\section{The attenuated fitting metric: limits, robust error and an inverse problem}

\subsection{The kernel and its two limits}

Density fitting replaces an orbital product $f(\mathbf r)$ by a combination of auxiliary functions, chosen so that the remainder is small in some metric. All densities and auxiliary functions below are real, finite sums of Gaussians or of Gaussians times polynomials, so that the integrals converge and may be interchanged. With the convention $\hat f(\mathbf k)=\int f(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$, the attenuated Coulomb metric is
\begin{equation}
(f|g)_w=\iint f(\mathbf r)\,v_w(|\mathbf r-\mathbf r'|)\,g(\mathbf r')\,d^3r\,d^3r'
=\int\frac{d^3k}{(2\pi)^3}\,\hat f^{*}\,\hat v_w\,\hat g ,
\qquad v_w(r)=\frac{\mathrm{erfc}(wr)}{r},
\label{eq:metric}
\end{equation}
where the attenuation parameter $w>0$ is an inverse length. A bracket without subscript, $(f|g)$, has the Coulomb kernel $1/r$. For number densities the brackets are inverse lengths, and the corresponding energy is $\kappa(f|g)$ with $\kappa=e^2/4\pi\varepsilon_0=14.3996$~eV\,\AA.

The calculations rest on the normalised Gaussian of squared width $s$,
\begin{equation}
G_s(\mathbf r)=(\pi s)^{-3/2}e^{-r^2/s},\qquad \hat G_s(\mathbf k)=e^{-sk^2/4},
\label{eq:gauss}
\end{equation}
whose transform shows that squared widths add under convolution. The definition of the complementary error function and the substitution $u=1/t^2$ turn the kernel into a superposition of these Gaussians:
\begin{equation}
v_w(r)=\frac{2}{\sqrt\pi}\int_w^\infty e^{-t^2r^2}\,dt=\pi\int_0^{1/w^2}G_u(\mathbf r)\,du .
\label{eq:mix}
\end{equation}
Transforming under the integral sign gives
\begin{equation}
\hat v_w(k)=\pi\int_0^{1/w^2}e^{-uk^2/4}\,du=\frac{4\pi}{k^2}\left(1-e^{-k^2/4w^2}\right).
\label{eq:transform}
\end{equation}
The transform is positive, so Eq.~\eqref{eq:metric} defines an inner product. It is bounded above both by $4\pi/k^2$ and by $\pi/w^2$. At fixed $k\neq0$ it tends to $4\pi/k^2$ as $w\to0$, while $w^2\hat v_w/\pi$ tends to $1$ as $w\to\infty$. The two bounds allow dominated convergence to be applied, with the result
\begin{equation}
\lim_{w\to0}(f|g)_w=(f|g),\qquad
\lim_{w\to\infty}\frac{w^2}{\pi}(f|g)_w=\int fg\,d^3r .
\label{eq:limits}
\end{equation}
In this sense the kernel approaches $(\pi/w^2)\,\delta(\mathbf r)$ at large $w$. A constant factor in a metric does not move the minimum of a fit, so $w$ interpolates between fitting in the Coulomb metric and fitting in the overlap metric.

\subsection{Plain and robust fitted integrals}

Let $\tilde f=\sum_\nu c_\nu\chi_\nu$, with linearly independent auxiliary functions $\chi_\nu$, and call $\Delta f=f-\tilde f$ the residual. Minimising $(\Delta f|\Delta f)_w$ gives the normal equations
\begin{equation}
\sum_\nu(\chi_\mu|\chi_\nu)_w\,c_\nu=(\chi_\mu|f)_w ,
\qquad\text{that is,}\qquad (\chi_\mu|\Delta f)_w=0 .
\label{eq:normal}
\end{equation}
The integral to be approximated is the Coulomb integral $(f|g)$, whichever metric has supplied the coefficients. We call $(\tilde f|\tilde g)$ the plain fitted integral and
\begin{equation}
(f|g)_{\rm rob}=(\tilde f|g)+(f|\tilde g)-(\tilde f|\tilde g)
\end{equation}
the robust one, and define an error as the unfitted value minus the fitted value. Inserting $f=\tilde f+\Delta f$ and $g=\tilde g+\Delta g$ yields
\begin{align}
(f|g)-(\tilde f|\tilde g)&=(\Delta f|\tilde g)+(\tilde f|\Delta g)+(\Delta f|\Delta g),
\label{eq:plainerr}\\
(f|g)-(f|g)_{\rm rob}&=(\Delta f|\Delta g).
\label{eq:roberr}
\end{align}
These identities follow from bilinearity and hold for any coefficients. The robust error is a product of two residuals. For $g=f$ it is a Coulomb self-energy and cannot be negative, so a robust diagonal integral is a lower bound on the unfitted one.

The plain error contains two further terms, linear in the residuals. If $f$ and $g$ are fitted with the same auxiliary set, Eq.~\eqref{eq:normal} gives $(\Delta f|\tilde g)_w=0$. Subtracting this zero leaves
\begin{equation}
(\Delta f|\tilde g)=\int\frac{d^3k}{(2\pi)^3}\,\widehat{\Delta f}^{\,*}\,\frac{4\pi}{k^2}\,e^{-k^2/4w^2}\,\hat{\tilde g},
\label{eq:linear}
\end{equation}
and likewise for $(\tilde f|\Delta g)$. The linear terms thus come from the long-range part $\mathrm{erf}(wr)/r$ of the Coulomb kernel, which the metric omits. They vanish in the Coulomb limit, whereas at $w>0$ the normal equations do not force them to vanish. Their sum is the robust value minus the plain value, so a pair of fitted integrals carries information about the metric that produced it.

\subsection{The problem}

Consider a model flake with the carbon skeleton of coronene: seven regular hexagons with an assumed side $d=1.4$~\AA. Six sites lie at a distance $d$ from the centre, six at $2d$ and twelve at $\sqrt7\,d$. Two opposite rim sites are therefore separated by $L=2\sqrt7\,d=7.408$~\AA.

The square of the orbital on site $i$, at position $\mathbf R_i$, is modelled by a spherical density of unit charge, $f_i=G_{a^2}(\mathbf r-\mathbf R_i)$, with the same width $a$ on each site. Each site also carries one auxiliary function $\chi_i=G_{b^2}(\mathbf r-\mathbf R_i)$ of assumed width $b=0.65$~\AA. The fit is local: $f_i$ is expanded in the auxiliary function of its own site, so that $\tilde f_i=c\chi_i$ with a common coefficient $c$. All results below belong to this model. For two sites a distance $R$ apart, the unfitted, plain and robust energies are
\begin{equation}
U(R)=\kappa(f_i|f_j),\qquad P(R)=\kappa(\tilde f_i|\tilde f_j),\qquad Q(R)=\kappa(f_i|f_j)_{\rm rob},
\end{equation}
and a subscript $0$ denotes the on-site case $R=0$.

A calculation reports the following values, which are made for the exercise and rounded to four figures.
\begin{center}
\begin{tabular}{lccc}
\hline
Pair of sites & $P$ (eV) & $Q$ (eV) & Rounding bound (eV)\\
\hline
same site & $15.63$ & $16.36$ & $0.005$\\
opposite rim sites & $1.718$ & $1.937$ & $0.0005$\\
\hline
\end{tabular}
\end{center}
The density width $a$, the attenuation parameter $w$ and the unfitted integrals are not reported. We infer them from the on-site pair of values, determine how far rounding can displace them, and use the rim pair as an independent check.

\subsection{The forward model}

For two Gaussians whose centres are a distance $R$ apart, Eq.~\eqref{eq:mix} and the addition of squared widths give
\begin{equation}
(G_s|G_{s'})_w=\pi\int_0^{1/w^2}G_{s+s'+u}(R)\,du
=\frac1R\left[\mathrm{erf}\frac{R}{\sqrt{s+s'}}-\mathrm{erf}\frac{R}{\sqrt{s+s'+w^{-2}}}\right].
\label{eq:pair}
\end{equation}
The last step writes the integral as the difference of two integrals of the form \eqref{eq:mix}. As $w\to0$ the second term disappears, and the Coulomb energy for a total squared width $\sigma=s+s'$ is
\begin{equation}
V_\sigma(R)=\frac{\kappa}{R}\,\mathrm{erf}\frac{R}{\sqrt\sigma},\qquad V_\sigma(0)=\frac{2\kappa}{\sqrt{\pi\sigma}} .
\end{equation}
The three energies are then
\begin{equation}
U=V_{2a^2},\qquad P=c^2V_{2b^2},\qquad Q=2c\,V_{a^2+b^2}-c^2V_{2b^2}.
\label{eq:UPQ}
\end{equation}

We replace the two unknowns by dimensionless variables and introduce the self-energy of the auxiliary function:
\begin{equation}
x=\frac{a^2+b^2}{2b^2},\qquad y=\frac{1}{2b^2w^2},\qquad
J=V_{2b^2}(0)=\sqrt{\frac2\pi}\,\frac{\kappa}{b}=17.6758\ \text{eV}.
\label{eq:xy}
\end{equation}
The normal equation reads $c=(\chi_i|f_i)_w/(\chi_i|\chi_i)_w$. With Eq.~\eqref{eq:pair} at $R\to0$ it becomes
\begin{equation}
c(x,y)=\frac{x^{-1/2}-(x+y)^{-1/2}}{D},\qquad D=1-(1+y)^{-1/2}.
\label{eq:c}
\end{equation}
This coefficient is positive. It tends to $x^{-1/2}$ in the Coulomb limit $y\to\infty$ and to $x^{-3/2}$ in the overlap limit $y\to0$. The on-site energies are
\begin{equation}
U_0=\frac{J}{\sqrt{2x-1}},\qquad P_0=c^2J,\qquad Q_0=\left(2c\,x^{-1/2}-c^2\right)J .
\label{eq:onsite}
\end{equation}
Completing the square in $Q_0$ splits the robust error into two parts:
\begin{equation}
U_0-Q_0=J\left[\frac{1}{\sqrt{2x-1}}-\frac1x\right]+J\left(c-x^{-1/2}\right)^2 .
\label{eq:split}
\end{equation}
The first is the error of the Coulomb-metric fit, and the second is added by the attenuation.

The orders of the errors appear on expanding in the width mismatch $\epsilon=x-1$ at fixed $w$. The residual vanishes at $\epsilon=0$ and is of first order in $\epsilon$. Put $z=(1+y)^{-1/2}$, which runs from $0$ for the Coulomb metric to $1$ for the overlap metric. At $x=1$, Eq.~\eqref{eq:c} has $\partial c/\partial x=-(1-z^3)/[2(1-z)]$, so that
\begin{align}
c&=1-\tfrac12(1+z+z^2)\,\epsilon+O(\epsilon^2),\label{eq:cexp}\\
U_0-P_0&=J\,(z+z^2)\,\epsilon+O(\epsilon^2),\label{eq:Pexp}\\
U_0-Q_0&=J\left[\tfrac12+\tfrac14(z+z^2)^2\right]\epsilon^2+O(\epsilon^3).\label{eq:Qexp}
\end{align}
In this model the plain on-site error has a nonzero linear term for each $w>0$, and the robust error is quadratic for each $w$.

\subsection{Inversion and uniqueness}

Equation~\eqref{eq:onsite} gives $P_0+Q_0=2cJx^{-1/2}$. For positive data, $c$ and $x$ therefore follow in closed form:
\begin{equation}
c=\sqrt{\frac{P_0}{J}},\qquad x=\frac{4P_0J}{(P_0+Q_0)^2},\qquad a=b\sqrt{2x-1}.
\label{eq:invert}
\end{equation}
The form of the metric has not entered this step, so the inferred $a$ and $U_0$ do not depend on it.

It remains to solve Eq.~\eqref{eq:c} for $y$. Writing its numerator and denominator as integrals exhibits $c$ as a weighted mean:
\begin{equation}
c=\frac{\int_0^y\rho(u)\,(1+u)^{-3/2}\,du}{\int_0^y(1+u)^{-3/2}\,du},\qquad
\rho(u)=\left(\frac{1+u}{x+u}\right)^{3/2}.
\end{equation}
Its partial derivatives, denoted by subscripts, are
\begin{equation}
c_x=-\frac{x^{-3/2}-(x+y)^{-3/2}}{2D},\qquad
c_y=\frac{\rho(y)-c}{2D\,(1+y)^{3/2}} .
\label{eq:partials}
\end{equation}
For $x>1$ the function $\rho$ increases strictly, so its end value $\rho(y)$ exceeds the mean $c$ and $c_y>0$. For $x<1$ it decreases and $c_y<0$. In either case $c$ passes monotonically from $x^{-3/2}$ to $x^{-1/2}$ as $y$ grows. The data thus determine a unique pair with $a>0$ and $0<w<\infty$ provided that $x>1/2$, $x\neq1$, and $c$ lies strictly between these two limits. At $x=1$ the auxiliary function reproduces the density, $c=1$ for each $w$, and the metric cannot be recovered. The difference $Q_0-P_0=2cJ(x^{-1/2}-c)$ has the sign of $x-1$, so the tabulated values already show that the density is wider than the auxiliary function.

Numerically, Eq.~\eqref{eq:invert} gives $x=1.07986$ and $c=0.94035$. The coefficient lies between $x^{-3/2}=0.89114$ and $x^{-1/2}=0.96231$, so a solution exists. The root of Eq.~\eqref{eq:c} is $y=4.785$, corresponding to $z=0.416$, and the parameters are
\begin{equation}
a=0.7000\ \text{\AA},\qquad
w=\frac{1}{b\sqrt{2y}}=0.4973\ \text{\AA}^{-1}.
\label{eq:answer}
\end{equation}
The unfitted on-site integral is $U_0=16.413$~eV.

The two data respond very differently to the metric. If $w$ ran from zero to infinity at this value of $a$, the plain integral would fall from $J/x$ to $J/x^3$, a change of $2.33$~eV. The robust integral would start from the same value and fall by $(J/x)(1-1/x)^2=0.0895$~eV.

The plot below shows $P_0$ and $Q_0$ from Eq.~\eqref{eq:onsite} as functions of $w$, with $a=0.7000$~\AA\ and $b=0.65$~\AA\ held fixed. The robust integral stays just below $U_0$ throughout, while the plain one falls monotonically from $16.37$~eV in the Coulomb limit to $14.04$~eV in the overlap limit. It passes through the reported value once, at $w=0.4973$~\AA$^{-1}$, on the slope between the two plateaus where it hardly responds to $w$.

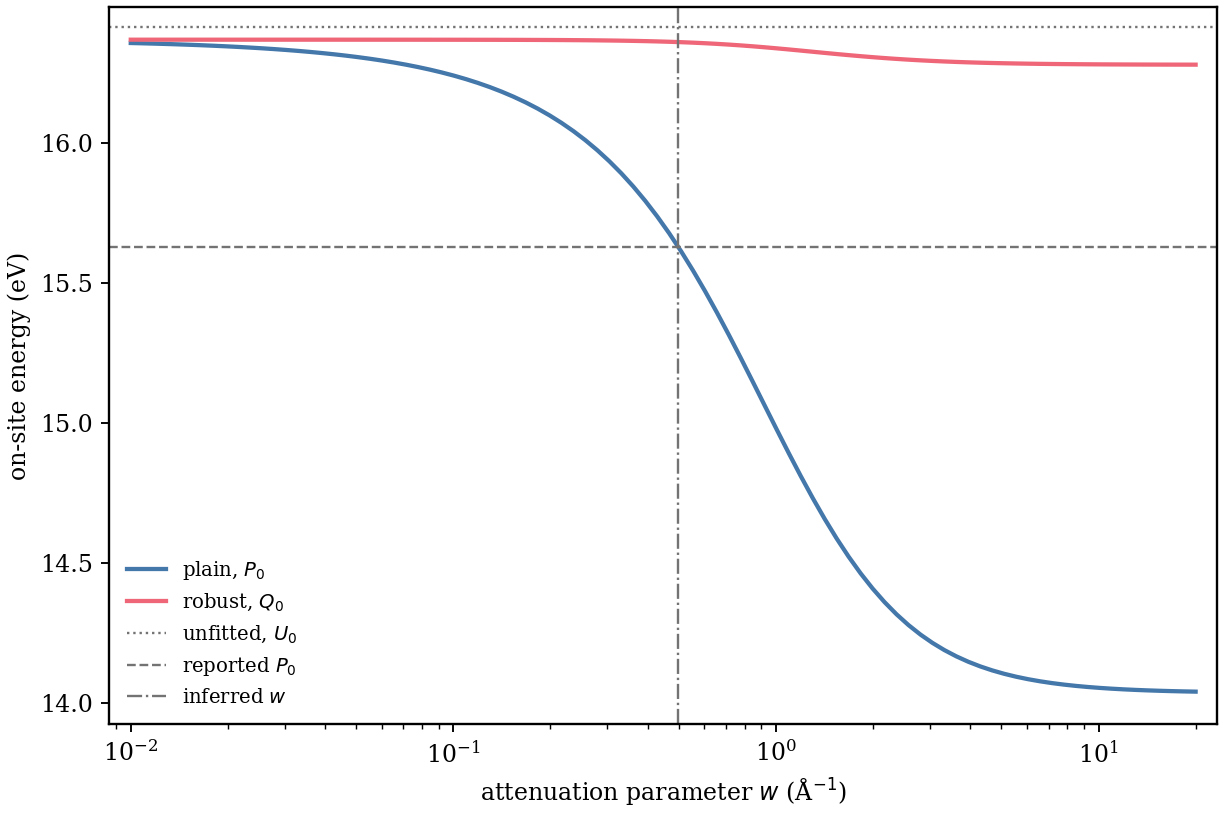

\subsection{Propagation of the data errors}

We treat $b$, and hence $J$, as free of error, and work to first order in the data errors $\delta P_0$ and $\delta Q_0$. With $\theta=2Q_0/(P_0+Q_0)$, logarithmic differentiation of Eq.~\eqref{eq:invert} gives
\begin{equation}
\frac{\delta c}{c}=\frac12\frac{\delta P_0}{P_0},\qquad
\frac{\delta x}{x}=(\theta-1)\frac{\delta P_0}{P_0}-\theta\,\frac{\delta Q_0}{Q_0}.
\label{eq:dcdx}
\end{equation}
Since $\delta a/a=\delta x/(2x-1)$ and $U_0$ is proportional to $1/a$,
\begin{equation}
\frac{\delta a}{a}=-\frac{\delta U_0}{U_0}=B_P\frac{\delta P_0}{P_0}+B_Q\frac{\delta Q_0}{Q_0},\qquad
B_P=\frac{x(\theta-1)}{2x-1},\quad B_Q=-\frac{x\theta}{2x-1}.
\label{eq:B}
\end{equation}
For the attenuation parameter we combine $\delta c=c_x\,\delta x+c_y\,\delta y$ with $\delta w/w=-\delta y/2y$. Eliminating $\delta c$ and $\delta x$ by Eq.~\eqref{eq:dcdx} leads to
\begin{equation}
\frac{\delta w}{w}=A_P\frac{\delta P_0}{P_0}+A_Q\frac{\delta Q_0}{Q_0},\qquad
A_P=-\frac{c/2-xc_x(\theta-1)}{2yc_y},\quad A_Q=-\frac{xc_x\theta}{2yc_y}.
\label{eq:A}
\end{equation}
At the solution \eqref{eq:answer} the four amplification factors are
\begin{equation}
B_P=0.0212,\qquad B_Q=-0.952,\qquad A_P=-21.1,\qquad A_Q=33.5.
\end{equation}
The width is therefore set mainly by the robust integral, with no amplification of its relative error. The attenuation parameter depends on both data and amplifies the relative error of each more than tenfold.

Each rounding error is at most $h=0.005$~eV in magnitude, and the least favourable signs give the first-order bounds
\begin{equation}
\frac{h_a}{a}=h\left(\frac{|B_P|}{P_0}+\frac{|B_Q|}{Q_0}\right),\qquad
\frac{h_w}{w}=h\left(\frac{|A_P|}{P_0}+\frac{|A_Q|}{Q_0}\right).
\label{eq:bounds}
\end{equation}
These amount to $0.030\,\%$ for $a$ and $U_0$, and to $1.7\,\%$ for $w$:
\begin{equation}
\begin{aligned}
a&=(0.7000\pm0.0002)\ \text{\AA},\\
w&=(0.4973\pm0.0085)\ \text{\AA}^{-1},\\
U_0&=(16.413\pm0.005)\ \text{eV}.
\end{aligned}
\end{equation}
Because $A_P<0<A_Q$, the linear estimate of $w$ is extreme for the data $(P_0+h,\,Q_0-h)$ and $(P_0-h,\,Q_0+h)$. Repeating the nonlinear inversion at these two points gives $w=0.4889$ and $0.5058$~\AA$^{-1}$. Both displacements agree with $h_w$ to within one part in twenty.

The origin of the amplification is the denominator $2yc_y$ in Eq.~\eqref{eq:A}. From Eq.~\eqref{eq:cexp} and $2y\,dz/dy=-z(1-z^2)$,
\begin{equation}
2yc_y=\tfrac12\,\epsilon\,z(1+2z)(1-z^2)+O(\epsilon^2).
\end{equation}
As $\epsilon\to0$ at fixed $z$, the data $P_0$ and $Q_0$ tend to $J$, both $c$ and $\theta$ tend to $1$, and $c_x$ tends to $-(1+z+z^2)/2$. To leading order in $\epsilon$ the bound is then
\begin{equation}
\frac{h_w}{w}\simeq\frac hJ\,\frac{2+z+z^2}{|\epsilon|\,z\,(1+2z)(1-z^2)} .
\label{eq:cond}
\end{equation}
For the present data this expression gives $1.5\,\%$, against $1.7\,\%$ from Eq.~\eqref{eq:bounds}. It diverges as $z\to0$ and as $z\to1$, where the fit approaches one of the limits \eqref{eq:limits} and ceases to respond to a relative change of $w$. It also diverges as $\epsilon\to0$. A better auxiliary function lowers the plain error as $|\epsilon|$ and the robust error as $\epsilon^2$, but raises the uncertainty of $w$ as $1/|\epsilon|$. At the present $z$ and $h$, the right side of Eq.~\eqref{eq:cond} reaches one at $|\epsilon|=0.0012$, compared with the inferred $\epsilon=0.0799$.

The robust error $U_0-Q_0$ behaves in the opposite way, because the error of the inferred $U_0$ is correlated with that of $Q_0$. Equation~\eqref{eq:B} gives
\begin{equation}
\delta(U_0-Q_0)=C_P\,\delta P_0+C_Q\,\delta Q_0,\qquad
C_P=-\frac{U_0B_P}{P_0},\quad C_Q=-1-\frac{U_0B_Q}{Q_0}.
\end{equation}
Both coefficients vanish at $\epsilon=0$, and here they are $C_P=-0.022$ and $C_Q=-0.045$. Hence $U_0-Q_0=(0.0535\pm0.0003)$~eV, with a bound below a tenth of the rounding bound of either datum. By Eq.~\eqref{eq:split}, $0.0449$~eV of this error would remain in the Coulomb metric, and $0.0085$~eV is due to the attenuation.

\subsection{The check across the flake}

Since $a>b$, each error function in Eq.~\eqref{eq:UPQ} at $R=L$ differs from one by at most $\mathrm{erfc}[L/(\sqrt2\,a)]=3.6 \times 10^{-26}$. Replacing them by one gives
\begin{equation}
U(L)=\frac\kappa L,\qquad P(L)=c^2\,\frac\kappa L,\qquad Q(L)=c\,(2-c)\,\frac\kappa L .
\label{eq:far}
\end{equation}
These are the interactions of point charges, the fitted density having charge $c$ and the residual $1-c$. The rim data depend on $a$ and $w$ through the single combination $c$. They cannot separate the two parameters, but they test the value of $c$ obtained on site.

The predicted values are $P(L)=1.7188$~eV and $Q(L)=1.9369$~eV. By Eqs.~\eqref{eq:dcdx} and \eqref{eq:far}, their errors are
\begin{equation}
\delta P(L)=\frac{\kappa}{LJ}\,\delta P_0,\qquad \delta Q(L)=\frac{1-c}{c}\,\delta P(L),
\end{equation}
which are bounded by $0.55$~meV and $0.035$~meV. The predictions differ from the tabulated values by $0.80$~meV and $0.15$~meV. Each difference is smaller than the sum of the propagated bound and the rounding bound of $0.5$~meV, so the inferred parameters pass the check.

With these parameters, Eq.~\eqref{eq:UPQ} supplies the unfitted integrals and the two errors at any separation.
\begin{center}
\begin{tabular}{lccc}
\hline
Pair of sites & $U$ (eV) & $U-P$ (eV) & $U-Q$ (eV)\\
\hline
same site & $16.41$ & $0.78$ & $0.053$\\
nearest neighbours & $9.82$ & $1.0$ & $0.023$\\
opposite rim sites & $1.944$ & $0.22$ & $0.0069$\\
\hline
\end{tabular}
\end{center}
In each row the robust error is less than a tenth of the plain one. Across the flake, Eq.~\eqref{eq:far} gives
\begin{equation}
U(L)-P(L)=(1-c^2)\,\frac\kappa L,\qquad U(L)-Q(L)=(1-c)^2\,\frac\kappa L ,
\end{equation}
so the plain error is of first order in the missing charge $1-c$, and the robust error is the interaction of two missing charges.

The cancellation of the linear terms in the Coulomb limit, Eq.~\eqref{eq:linear}, required a common auxiliary set. In the one-site fit $\Delta f_i$ is orthogonal to $\chi_i$, but no condition ties it to $\chi_j$ on another site. Even at $w\to0$, where $c=x^{-1/2}$, the plain error between opposite rim sites is therefore linear in the mismatch and equals $(1-1/x)\,\kappa/L=0.14$~eV. Equation~\eqref{eq:roberr} needs no common set, and the robust error in the same limit is $(1-x^{-1/2})^2\,\kappa/L=0.0028$~eV.